# How long does a trap hold its electron?

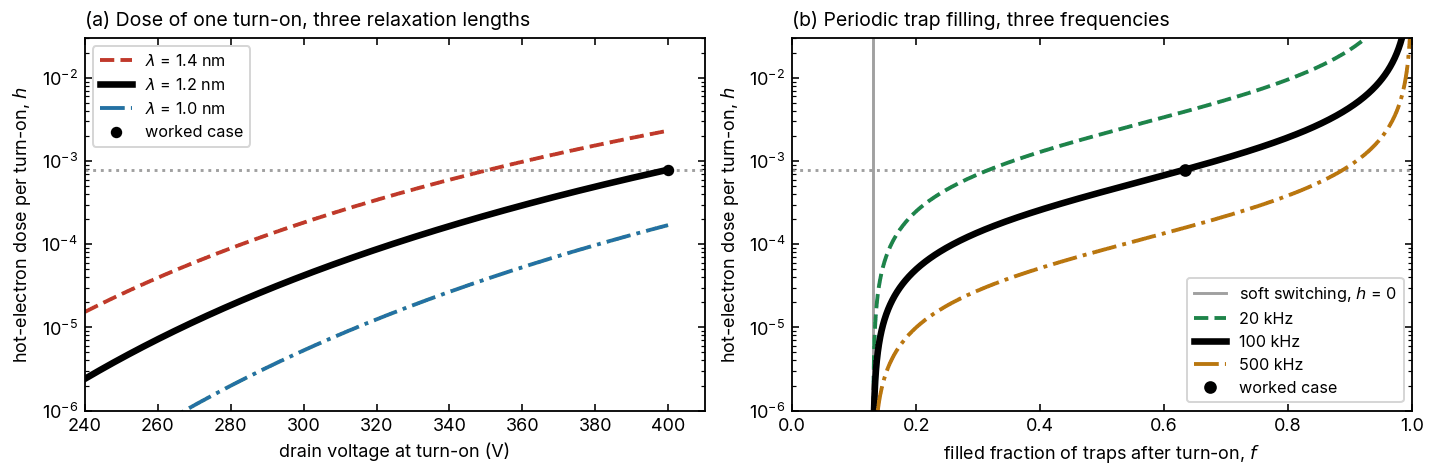

When a gallium nitride power transistor turns on hard, current flows while the drain voltage is still high. Some electrons become hot enough to fill traps near the channel, where their charge raises the resistance. The curves come from a rate model of this process, with parameters chosen for a transistor of the 650 V class rather than fitted to a product.

The dose $h$ is, when small, the fraction of the empty traps that one turn-on fills. At the black marker it is below one in a thousand, yet in panel (b) the same marker sits at a filling of more than one half. The traps must therefore remember many cycles. How many can be worked out from three readings.

## The balance

In steady operation, each cycle fills as many traps as it empties. Let $f$ be the filled fraction, $\nu$ the switching frequency and $e$ the rate at which a filled trap releases its electron. Let $b$ be the small fraction of empty traps filled per cycle while the transistor blocks. Then

$$(h+b)(1-f)=\frac{e}{\nu}f .$$

Divide by $(1-f)$ and write $O=f/(1-f)$, the ratio of filled to empty traps. Soft switching has $h=0$ and a ratio $O_0$. Subtracting that case removes $b$:

$$O-O_0=\frac{h\nu}{e}.$$

## The readings

All three come from panel (b), on or beside the 100 kHz curve:

- marker, height: $h=(8.0\pm0.5)\times10^{-4}$
- marker, position: $f=0.63\pm0.01$, so $O=0.63/0.37=1.70\pm0.07$
- grey vertical line: $f_0=0.13\pm0.005$, so $O_0=0.13/0.87=0.15\pm0.01$

The release rate follows:

$$e=\frac{h\nu}{O-O_0}=\frac{8.0\times10^{-4}\times10^5\ \text{s}^{-1}}{1.55}\approx52\ \text{s}^{-1}.$$

The dose is uncertain by about 6% and the difference of ratios by about 5%. Combined in quadrature they give 8%, so $e=52\pm4\ \text{s}^{-1}$. The model was run with $50\ \text{s}^{-1}$.

A filled trap thus keeps its electron for $1/e\approx19$ ms on average. One cycle lasts 10 µs, so that is about 1900 cycles. This long memory turns a tiny dose into a large filling.

## The scaling

Dose and frequency enter only as the product $h\nu$, provided that blocking takes the same share of each cycle (here half) and that little changes within one cycle. Five times the frequency needs one fifth of the dose for the same filling. On the logarithmic axis of panel (b), this makes the three curves copies of one another, each shifted vertically by a factor of 5.

Test it at 20 kHz. The dose term shrinks from 1.55 to 0.31, so the ratio of filled to empty traps should be $0.15+0.31=0.46$. Follow the dotted line to the green curve, read $f$ there, and form $f/(1-f)$.

The orange crossing would serve less well for measuring $e$. An error $\delta f$ becomes $\delta f/(1-f)^2$ in the ratio, which grows quickly as the traps approach full.

## A new case

Suppose that hot electrons lose their energy over 1.0 nm instead of 1.2 nm, with turn-on still at 400 V. At what frequency would half the traps be filled?

Half filling means $O=1$, so $h\nu/e=1-0.15=0.85$ and

$$\nu=\frac{0.85\times52\ \text{s}^{-1}}{h}=\frac{44\ \text{s}^{-1}}{h}.$$

Take $h$ from the right-hand end of the blue curve in panel (a). You should get about 260 kHz, uncertain by some 10%. Then find the point with that dose and $f=0.5$ in panel (b): it lies between the 100 kHz and 500 kHz curves, as it should.

This prediction keeps the electric field fixed as the traps fill. In reality trapped electrons weaken the field and so reduce the dose. An estimate that includes this lowers the filling at the black marker to 0.27, so the frequency found here is better taken as a lower bound on the one that half-fills the traps.